The Einstein–Smoluchowski diffusion law from independent steps

A particle whose displacements in successive time intervals are independent, identically distributed and unbiased, with a finite third absolute moment, has a probability density that obeys the diffusion equation in the limit of many small steps. We derive this equation, its Gaussian propagator and the law ⟨r²⟩ = 2dDt in d dimensions. We then let each step remember the direction of the one before and find how the diffusion coefficient changes.

1. Premises and the Chapman–Kolmogorov relation

The particle moves in unbounded space, and its position is recorded at the times t = nτ, with n = 0, 1, 2, … Angle brackets denote averages over the ensemble of trajectories. Consider first one Cartesian coordinate x, and let Δᵢ be its change during the i-th interval. We make three premises.

(P1) Independence. The displacements Δ₁, Δ₂, … are independent of one another and of the starting position.

(P2) Homogeneity. Every displacement has the same normalized probability density φ(Δ), whatever the position and the time. The density may contain delta functions, so that steps of fixed length are included.

(P3) No bias, finite moments. The mean ⟨Δ⟩ is zero, the variance σ² = ⟨Δ²⟩ is positive, and the third absolute moment ⟨|Δ|³⟩ is finite.

Let P(x,t) be the probability density of the position. To be at x at time t + τ, the particle must have been at x − Δ at time t and then have made the step Δ. The position at time t is fixed by the starting point and the earlier steps, so by (P1) it is independent of the new step. The joint density of the two is therefore the product P(x − Δ,t)φ(Δ), with the same φ at every step by (P2). Integrating over the step gives the Chapman–Kolmogorov relation

P(x, t + τ) = ∫ φ(Δ) P(x − Δ, t) dΔ.   (1)

Integrals without stated limits run over the whole real line.

2. Expansion to the diffusion equation

Suppose that the initial density has three bounded continuous derivatives, with |∂³P/∂x³| ≤ M. Differentiating (1) three times shows that the third derivative at time t + τ is a weighted average of its values at time t. The same bound M therefore holds after every step. Taylor's theorem with the Lagrange remainder gives

P(x − Δ, t) = P − Δ ∂P/∂x + (Δ²/2) ∂²P/∂x² − (Δ³/6) ∂³P/∂x³,   (2)

where the third derivative is taken at a point between x and x − Δ, and the other terms at x.

Insert (2) into (1). The first term returns P, because φ is normalized. The second vanishes, because ⟨Δ⟩ = 0. The third gives (σ²/2) ∂²P/∂x², and the last is at most M⟨|Δ|³⟩/6 in magnitude. Subtracting P and dividing by τ, we obtain

[P(x, t + τ) − P(x,t)]/τ = D ∂²P/∂x² + R,   |R| ≤ M⟨|Δ|³⟩/(6τ),   (3)

where the diffusion coefficient is

D = ⟨Δ²⟩/(2τ).   (4)

Now define the diffusion limit. Write Δ = σξ, where ξ has a fixed distribution with zero mean, unit variance and κ = ⟨|ξ|³⟩. Let τ tend to zero at fixed t and fixed D, so that σ = (2Dτ)^(1/2). The bound on the remainder becomes

|R| ≤ (κM/6)(2D)^(3/2) τ^(1/2),

which tends to zero. The difference quotient on the left of (3) passes into the time derivative, and the limiting equation is

∂P/∂t = D ∂²P/∂x².   (5)

This is the diffusion equation. It has the form of a conservation law, ∂P/∂t = −∂J/∂x, with the probability current J = −D ∂P/∂x. The step distribution enters it through the single number (4), so walks with different φ but equal σ²/τ have the same limiting equation.

3. The Gaussian propagator

The propagator G(x,t) is the solution of (5) for a particle that starts at the origin, G(x,0) = δ(x). We use the Fourier transform

G̃(k,t) = ∫ exp(−ikx) G(x,t) dx.

Equation (5) becomes ∂G̃/∂t = −Dk²G̃, with G̃(k,0) = 1. Hence

G̃(k,t) = exp(−Dk²t).   (6)

The inverse transform is (1/2π) ∫ exp(ikx − Dk²t) dk. For t > 0, complete the square in the exponent:

ikx − Dk²t = −Dt[k − ix/(2Dt)]² − x²/(4Dt).

The integrand is an entire function of k and decays as the real part of k goes to ±∞, so Cauchy's theorem allows the contour to be shifted by ix/(2Dt). The remaining Gaussian integral equals [π/(Dt)]^(1/2), and

G(x,t) = (4πDt)^(−1/2) exp[−x²/(4Dt)].   (7)

Its normalization is G̃(0,t) = 1, its mean is zero by symmetry, and its variance is −∂²G̃/∂k² at k = 0, which is 2Dt. Since (5) is linear and invariant under translations, a general initial density evolves into P(x,t) = ∫ G(x − x′, t) P(x′,0) dx′.

A point source lacks the smoothness assumed in Section 2, so we show directly that the walk converges to (7). The transform turns the convolution (1) into a product. After n steps from the origin,

P̃(k, nτ) = [φ̃(k)]ⁿ,   φ̃(k) = ⟨exp(−ikΔ)⟩.

For real y, the function exp(−iy) differs from 1 − iy − y²/2 by at most |y|³/6. Setting y = kΔ and averaging, with σ² = 2Dt/n, gives

φ̃(k) = 1 − Dk²t/n + O(n^(−3/2))

at fixed k and t. Thus n ln φ̃ tends to −Dk²t as n → ∞, and P̃ tends to (6). By Lévy's continuity theorem, pointwise convergence of these transforms to a function continuous at k = 0 implies convergence in distribution. The probability of finding the walker in any given interval therefore tends to the integral of (7) over that interval.

Equation (6) also gives G̃(k, t + t′) = G̃(k,t) G̃(k,t′). The propagator thus satisfies (1) for an interval t′ of any length, with G(Δ,t′) as the step density. Inserting its variance 2Dt′ into (4) returns the same D. Once the motion is diffusive, the coefficient (4) is independent of the interval at which the particle is observed.

4. Motion in d dimensions

Let the step now be a vector Δ with d Cartesian components Δ(α). Keep (P1) and (P2), require zero mean and a finite ⟨|Δ|³⟩, and suppose that the second moments are isotropic: ⟨Δ(α)Δ(β)⟩ equals σ² for α = β and zero otherwise. The mixed derivatives then drop out of the averaged Taylor expansion, whose second-order term becomes (σ²/2)∇²P. The argument of Section 2 gives

∂P/∂t = D∇²P,   D = σ²/(2τ) = ⟨|Δ|²⟩/(2dτ).   (8)

The mean square in (4) is therefore that of one component, while the full squared step length carries the divisor 2dτ.

The transform of the propagator is exp(−D|k|²t), a product of d factors of the form (6). With r the displacement vector from the starting point and r² its squared length,

G(r,t) = (4πDt)^(−d/2) exp[−r²/(4Dt)].   (9)

Each component contributes the variance 2Dt, so

⟨r²⟩ = 2dDt.   (10)

At the times t = nτ, this law holds without the diffusion limit. Squaring the sum r = Δ₁ + … + Δₙ gives

⟨r²⟩ = Σᵢ ⟨|Δᵢ|²⟩ + 2 Σ(i<j) ⟨Δᵢ·Δⱼ⟩.   (11)

By independence, each cross term equals ⟨Δᵢ⟩·⟨Δⱼ⟩, which is zero. What remains is ndσ² = 2dDt.

For motion in a plane, integrating (9) over a disc of radius b gives the probability that the particle lies within that distance of its starting point:

W(b,t) = ∫₀ᵇ 2πr (4πDt)^(−1) exp[−r²/(4Dt)] dr = 1 − exp[−b²/(4Dt)].   (12)

5. Persistent steps

We now replace (P1) by a rule that correlates successive directions. Every step has length l and duration τ, so that Δᵢ = l uᵢ with uᵢ a unit vector. The first direction is isotropically distributed, and each later one follows from

uᵢ₊₁ = uᵢ cos θᵢ + eᵢ sin θᵢ.

The turning angle θᵢ is drawn from a fixed distribution, independently of the earlier history. The unit vector eᵢ is drawn uniformly from the directions perpendicular to uᵢ, independently of θᵢ and of the earlier turns. In one dimension θᵢ is 0 or π, and the second term is absent. The mean turning cosine is c = ⟨cos θ⟩, and we require −1 < c < 1.

For a given history up to step i, the transverse term averages to zero, so the conditional mean of uᵢ₊₁ is c uᵢ. For j > i, averaging over the last turn therefore gives ⟨uᵢ·uⱼ⟩ = c⟨uᵢ·uⱼ₋₁⟩. Repeating this down to uᵢ·uᵢ = 1 yields

⟨uᵢ·uⱼ⟩ = c^|j − i|.   (13)

Among n steps there are n − q pairs with separation q. Equation (11), which is an algebraic identity, becomes

⟨r²⟩ = l²(n + 2S),   S = (n − 1)c + (n − 2)c² + … + cⁿ⁻¹.

To evaluate S, subtract cS from it and sum the resulting geometric series:

(1 − c)S = nc − (c + c² + … + cⁿ) = nc − c(1 − cⁿ)/(1 − c).

Substitution gives

⟨r²⟩ = l² [ n(1 + c)/(1 − c) − 2c(1 − cⁿ)/(1 − c)² ].   (14)

Since |c| < 1, the second term stays bounded while the first grows in proportion to n. For this walk we define D as the long-time limit of ⟨r²⟩/(2dt), in agreement with (10). With t = nτ,

D = D₀ (1 + c)/(1 − c),   D₀ = l²/(2dτ).   (15)

By (8), D₀ is the coefficient for independent isotropic steps of the same length and duration. A preference for continuing forward, c > 0, raises D above D₀, and a preference for turning back, c < 0, lowers it.

The mean-square displacement (14), in units of l², is plotted against the number of steps for an assumed turning cosine c = 0.9. It stays close to the value n² of straight motion for the first few steps, then bends over to the long-time law n(1 + c)/(1 − c), which crosses n² at n = 19. At large n it runs parallel, on the logarithmic axes, to the line for independent steps, higher by the factor D/D₀ = 19.

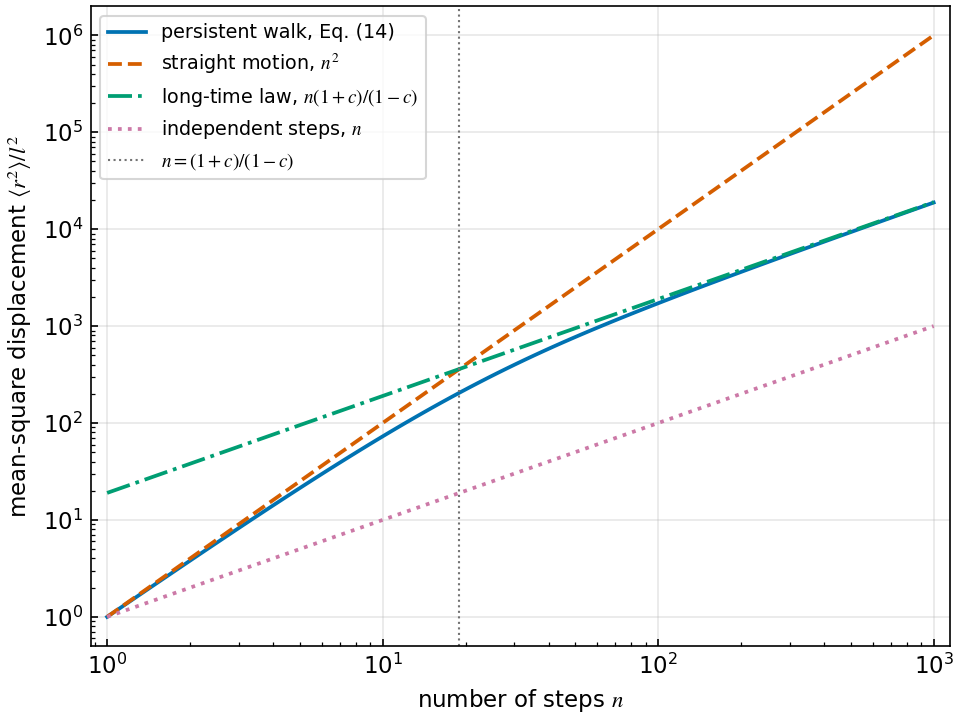

The approach to the long-time law follows on rewriting (14) as

⟨r²⟩ = 2dDt (1 − εₙ),   εₙ = 2c(1 − cⁿ)/[n(1 − c²)].   (16)

We can also find how much memory survives between observations made n steps apart. Let r₁ be the displacement over steps 1 to n, and r₂ that over steps n + 1 to 2n. For i in the first block and j in the second, j − i = 1 + (n − i) + (j − n − 1), and each bracket runs from 0 to n − 1. The double sum of (13) thus factorizes into two geometric series:

⟨r₁·r₂⟩ = l² c (1 − cⁿ)²/(1 − c)².

Both blocks have the mean square (16), so their correlation coefficient is

Cₙ = ⟨r₁·r₂⟩/⟨r²⟩ = εₙ(1 − cⁿ)/[2(1 − εₙ)].   (17)

Both εₙ and Cₙ vanish as n → ∞. For 0 < c < 1, the inequality 0 < 1 − cⁿ < 1 gives the bounds

εₙ < ε* = 2c/[n(1 − c²)],   Cₙ < C* = ε*/[2(1 − ε*)],   (18)

the second provided that ε* < 1.

6. The coefficient for a suspended sphere

To fix D for a particle in a fluid at temperature T, apply a weak constant force F along x. We assume that it adds a mean displacement Fτ/ζ to each step, where ζ is the friction coefficient, and leaves the variance 2Dτ unchanged. The first-order term of (2) now survives and adds −(F/ζ) ∂P/∂x to the right side of (3). The second moment gains (Fτ/ζ)², whose contribution vanishes in the diffusion limit even after division by τ. The current becomes

J = (F/ζ)P − D ∂P/∂x.

Let the force hold the particle against a reflecting wall. In thermal equilibrium the current is zero and the density has the Boltzmann form P ∝ exp[Fx/(k_B T)], where k_B is Boltzmann's constant. These two conditions require F/ζ = DF/(k_B T), which is the Einstein relation D = k_B T/ζ. For a sphere of radius a with a no-slip surface, in steady creeping flow through a Newtonian fluid of viscosity η and far from walls, Stokes' law gives ζ = 6πηa. Hence

D = k_B T/(6πηa).   (19)

7. Numerical illustration

Take a model suspension of non-interacting resin spheres of radius a = 0.37 µm in water at T = 290 K, far from any wall. Their horizontal positions are recorded at intervals t₀ = 30 s. Gravity acts vertically and does not bias these two coordinates. For the viscosity we assume η = 0.0011 Pa s, and the values below are those of the model.

Equation (19) gives D = 0.522 µm²/s. We describe the horizontal motion by the propagator (9) with d = 2. In one observation interval, the root-mean-square displacement along one axis is (2Dt₀)^(1/2) = 5.60 µm, and that in the plane is (4Dt₀)^(1/2) = 7.91 µm. After four intervals the latter has doubled to 15.8 µm. By (12), a fraction 0.797 of the single-interval displacements are shorter than b = 10 µm.

To give the same sphere a directional memory, represent its motion on short time scales by the persistent walk of Section 5 with d = 3 and an assumed turning cosine c = 0.9. An assumed density of 1200 kg/m³ gives the sphere the mass m = 2.55 × 10⁻¹⁶ kg. We set the speed l/τ equal to the root-mean-square value from equipartition, v = (3k_B T/m)^(1/2) = 6.87 mm/s. Requiring (15) to reproduce the coefficient (19) then fixes the step:

τ = 6D(1 − c)/[v²(1 + c)] = 3.49 ns,   l = vτ = 24.0 pm.

Independent steps of this length and duration would give D₀ = 0.0275 µm²/s, which persistence multiplies by (1 + c)/(1 − c) = 19.

One observation interval contains n = t₀/τ = 8.59 × 10⁹ steps. The walk is isotropic, so each Cartesian component carries one third of every mean square and covariance, and (18) applies to the horizontal motion as well. In this model the fractional deviation of the mean-square displacement from 4Dt₀ is therefore bounded by ε* = 1.1 × 10⁻⁹, and the correlation coefficient of successive recorded displacements by C* = 5.5 × 10⁻¹⁰.